**The result under comment.** A small perfect crystal fills a body $B$ of volume $V$; its unit cell has volume $V_c$ and structure factor $F$. Near a reciprocal-lattice node $\mathbf G$ its scattered intensity is

$$I(\mathbf G+\boldsymbol\kappa)=\frac{|F(\mathbf G)|^2}{V_c^2}\,|S(\boldsymbol\kappa)|^2,\qquad S(\boldsymbol\kappa)=\int_B e^{2\pi i\boldsymbol\kappa\cdot\mathbf r}\,d^3r,\qquad \int|S|^2d^3\kappa=V .$$

In a powder, the reflection has integral breadth $\beta=1/\bar T$ on the scale $q=2\sin\theta/\lambda$, where $\bar T$ is the volume-weighted column length along $\mathbf G$.

**Premises.** Scattering is single and elastic, the incident wave is plane and the detector is distant. The crystal is rigid and unstrained, and the instrument adds no width. The scattering vector $\mathbf q$ is the difference of the wave vectors divided by $2\pi$, so $q=2\sin\theta/\lambda$ and $\mathbf G\cdot\mathbf R$ is an integer for each lattice vector $\mathbf R$. The integral breadth is the area of a profile divided by its peak height.

### Comment 1, on "near each node"

The amplitude is a sum over the cells in the body:

$$A(\mathbf q)=F(\mathbf q)\sum_{\mathbf R\in B}e^{2\pi i\mathbf q\cdot\mathbf R}.$$

Put $\mathbf q=\mathbf G+\boldsymbol\kappa$. Since $e^{2\pi i\mathbf G\cdot\mathbf R}=1$, the vector $\boldsymbol\kappa$ alone remains in the exponent.

"Near" now needs a scale. Let $B$ be a fixed shape $B_1$, bounded by piecewise smooth faces, enlarged by a length $L$. Hold $\mathbf u=L\boldsymbol\kappa$ fixed while $L$ grows. With $\mathbf x=\mathbf R/L$,

$$\frac{V_c}{L^3}\sum_{\mathbf R\in B}e^{2\pi i\mathbf u\cdot\mathbf R/L}\;\longrightarrow\;\int_{B_1}e^{2\pi i\mathbf u\cdot\mathbf x}\,d^3x=\frac{S(\mathbf u/L)}{L^3},$$

because the left side is a Riemann sum with cells of volume $V_c/L^3$. The structure factor is continuous, so $F(\mathbf G+\mathbf u/L)\to F(\mathbf G)$, taken to be nonzero. Squaring gives the stated intensity to leading order in $L$.

In one dimension, with $N$ cells and $\kappa$ in reciprocal-cell units, the step reads

$$\frac{\sin\pi u}{N\sin(\pi u/N)}\to\frac{\sin\pi u}{\pi u}.$$

### Comment 2, on "the integral is $V$ regardless of shape"

$S$ is the Fourier transform of the function $\sigma(\mathbf r)$ that equals 1 in $B$ and 0 outside. Plancherel's theorem holds for this square-integrable function, and $\sigma^2=\sigma$:

$$\int|S|^2d^3\kappa=\int\sigma^2d^3r=V.$$

The integral runs over all $\boldsymbol\kappa$, although a node owns one reciprocal cell, of volume $1/V_c$. The lattice sum itself settles the account. Over one reciprocal cell, $e^{2\pi i\mathbf q\cdot(\mathbf R-\mathbf R')}$ integrates to zero for $\mathbf R\ne\mathbf R'$ and to $1/V_c$ for $\mathbf R=\mathbf R'$. With $N$ lattice points in the body,

$$\int_{\rm cell}\Big|\sum_{\mathbf R}e^{2\pi i\mathbf q\cdot\mathbf R}\Big|^2d^3q=\frac{N}{V_c}.$$

The shape transform gives $V/V_c^2$. The two agree to leading order, since $NV_c/V\to1$ by the Riemann sum at $\mathbf u=0$.

### Comment 3, on "in a powder"

For randomly oriented, independently scattering copies of the crystal, the mean intensity at $q$ is the average of $|A|^2$ over a sphere of radius $q$ in the crystal's reciprocal space:

$$\bar I(q)=\frac{1}{4\pi q^2}\oint_{|\mathbf q'|=q}|A(\mathbf q')|^2\,dS'.$$

Let $\mathbf n=\mathbf G/G$ and $s=q-G$. At a distance $\kappa_\perp$ from the axis $\mathbf n$, the sphere lies at the normal coordinate

$$\sqrt{(G+s)^2-\kappa_\perp^2}-G\simeq s-\frac{\kappa_\perp^2}{2G}.$$

In units of $1/L$, the last term is $u_\perp^2/(2GL)$, which vanishes as $GL\to\infty$ at fixed $u_\perp$. The further premise is therefore that the tangent plane replaces the sphere for the whole profile, with $1/q^2$ and other smooth factors held at their values at $G$. One node then contributes a profile proportional to

$$P(s)=\int|S(s\mathbf n+\boldsymbol\kappa_\perp)|^2\,d^2\kappa_\perp .$$

Symmetry-equivalent nodes with the same column lengths add profiles of equal area and peak height and leave the breadth unchanged.

### Comment 4, on "inverse column length"

Write $\mathbf r=\boldsymbol\rho+z\mathbf n$ with $\boldsymbol\rho\perp\mathbf n$, and do the $z$ integral first:

$$S(s\mathbf n+\boldsymbol\kappa_\perp)=\int g_s(\boldsymbol\rho)\,e^{2\pi i\boldsymbol\kappa_\perp\cdot\boldsymbol\rho}\,d^2\rho,\qquad g_s(\boldsymbol\rho)=\int\sigma(\boldsymbol\rho+z\mathbf n)\,e^{2\pi isz}\,dz .$$

Plancherel's theorem in the two transverse variables gives

$$P(s)=\int|g_s(\boldsymbol\rho)|^2\,d^2\rho .$$

The phases between different columns have dropped out: the powder line is a sum of column intensities. Let $T(\boldsymbol\rho)$ be the length of crystal on the line through $\boldsymbol\rho$ along $\mathbf n$. Then $g_0=T$ and $|g_s|\le T$, so the maximum lies at $s=0$, with

$$P(0)=\int T^2d^2\rho .$$

The area of the profile is $\int P\,ds=\int|S|^2d^3\kappa=V=\int T\,d^2\rho$. Hence

$$\boxed{\;\beta=\frac{\int T\,d^2\rho}{\int T^2\,d^2\rho}=\frac1{\bar T},\qquad \bar T=\frac1V\int T\cdot T\,d^2\rho\;}$$

The weight $T\,d^2\rho/V$ is the fraction of the volume held by a column, which is why the mean is volume-weighted. No line shape was assumed.

### Comment 5, on the constant $K$

A constant $K$ has meaning once its length is named. Here $\beta=K/V^{1/3}$, so $K=V^{1/3}/\bar T$.

*Sphere of diameter $D=2r$.* With $T=2\sqrt{r^2-\rho^2}$,

$$\int T^2d^2\rho=\int_0^r4(r^2-\rho^2)\,2\pi\rho\,d\rho=2\pi r^4,\qquad \bar T=\frac{2\pi r^4}{4\pi r^3/3}=\frac{3D}{4}.$$

If $D$ replaced $V^{1/3}$ as the length, the same breadth would carry the constant $4/3$.

*Cube of edge $b$, reflection 100.* Each column has $T=b$, so $\bar T=b$.

*Cube, reflection 111.* Writing $T^2$ as a double integral over $z$ and $z'=z+t$ gives

$$\int T^2d^2\rho=\int C(t)\,dt,\qquad C(t)=\int\sigma(\mathbf r)\,\sigma(\mathbf r+t\mathbf n)\,d^3r .$$

$C(t)$ is the overlap volume of the cube with its copy shifted by $t$ along $\mathbf n$. Each edge of the overlap is $b-|t|/\sqrt3$, so

$$\bar T=\frac{2}{b^3}\int_0^{\sqrt3\,b}\Big(b-\frac{t}{\sqrt3}\Big)^3dt=\frac{\sqrt3}{2}\,b .$$

| Body and reflection | $\bar T$ | $K$ | Value of $K$ |
|---|---|---|---|
| Sphere | $3D/4$ | $\frac43(\pi/6)^{1/3}$ | 1.075 |
| Cube, 100 | $b$ | $1$ | 1 |
| Cube, 111 | $\sqrt3\,b/2$ | $2/\sqrt3$ | 1.155 |

### Comment 6, on the step to the angle $2\theta$

From $q=2\sin\theta/\lambda$ follows $dq=(\cos\theta/\lambda)\,d(2\theta)$. With $\cos\theta$ held constant across the line, the breadth in radians of $2\theta$ is

$$B_{2\theta}=\frac{\lambda\beta}{\cos\theta}=\frac{\lambda}{\bar T\cos\theta}.$$

### Comment 7, a worked case: ZnO nanorods, basal against $10\bar10$

Take a powder of identical rods, each a hexagonal prism with its axis along $c$ and its side faces normal to the $\{10\bar10\}$ directions. The given height is $H=$ 100 nm, the given width between opposite side faces is $w=$ 20 nm, and the given wavelength is 1.54 Å.

**Columns for the basal reflection.** This reflection has the indices $h=k=i=0$ and $l=2$. Its columns run along the axis, so $\bar T=H$ and $\beta=1/H$.

**Columns for $10\bar10$.** They run perpendicular to one pair of opposite side faces. Let $x$ run across the columns, perpendicular to the rod axis. Then

$$T=w\ \text{ for } |x|\le\frac{w}{2\sqrt3},\qquad T=2w-2\sqrt3\,|x|\ \text{ for } \frac{w}{2\sqrt3}\le|x|\le\frac{w}{\sqrt3}.$$

The two parts of $\int T^2dx$ are $w^3/\sqrt3$ and $w^3/(3\sqrt3)$. The cross-section has area $\sqrt3\,w^2/2$, and $H$ cancels:

$$\bar T=\frac{4w^3/(3\sqrt3)}{\sqrt3\,w^2/2}=\frac{8w}{9},\qquad \beta=\frac{9}{8w}.$$

**Angles.** The node distances are $G_{\rm basal}=2/c$ and $G_{10\bar10}=2/(\sqrt3\,a)$, and $\sin\theta=\lambda G/2$. The compiled room-temperature values are $a=$ 3.25 Å and $c=$ 5.207 Å (listed by arXiv:1206.3780).

| Quantity | Basal | $10\bar10$ |
|---|---|---|
| $\bar T$ (nm) | 100 | 17.8 |
| $\beta$ (nm⁻¹) | 0.0100 | 0.0563 |
| $2\theta$ (degrees) | 34.41 | 31.75 |
| $B_{2\theta}$ (degrees) | 0.0924 | 0.516 |
| $K=V^{1/3}\beta$ | 0.326 | 1.83 |

**Tangent plane.** The neglected shift $\kappa_\perp^2/(2G)$ can be compared with $\beta$. For the basal reflection at $\kappa_\perp=1/w$, the ratio is 0.033. For $10\bar10$, with transverse components $1/w$ and $1/H$, it is 0.0065. Both are below one tenth.

**Reading.** The $10\bar10$ line is broader than the basal line by a factor of 5.59 in $2\theta$. A sphere would give both reflections the same $\beta$, so no single sphere diameter reproduces this pair. For the prism, the two breadths return its two dimensions separately: $H=1/\beta_{\rm basal}$ and $w=9/(8\beta_{10\bar10})$.

Rod height $H$ is varied in the plot of $\beta$ for the two reflections, with the width held at $w=$ 20 nm. The basal breadth falls as $1/H$, while the $10\bar10$ breadth stays constant. The curves cross at $H=8w/9=$ 17.8 nm, and for taller rods the $10\bar10$ reflection has the larger $\beta$.

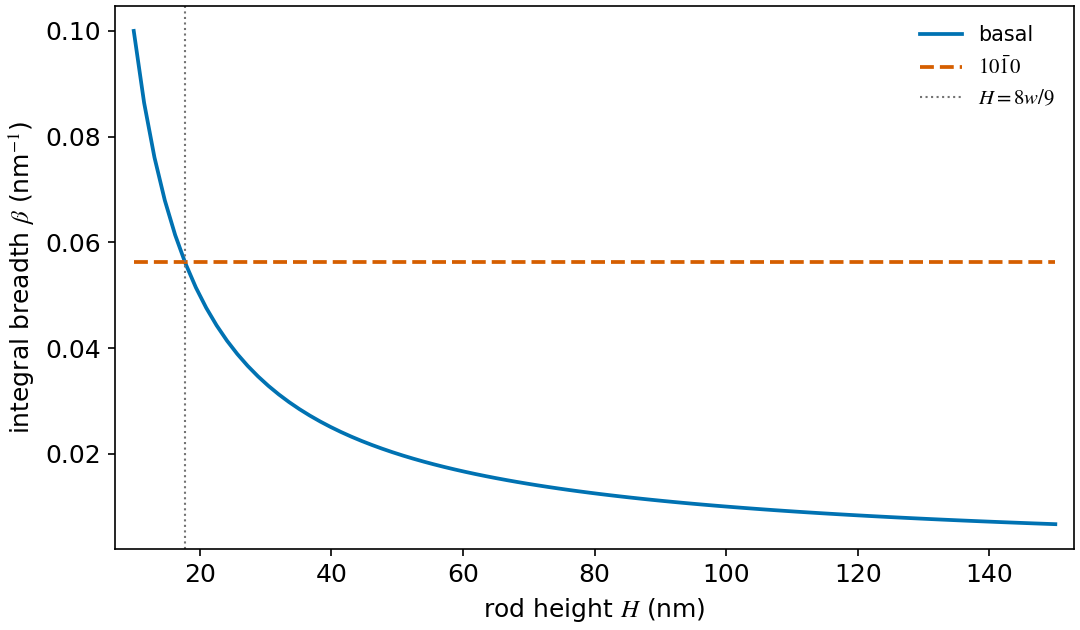

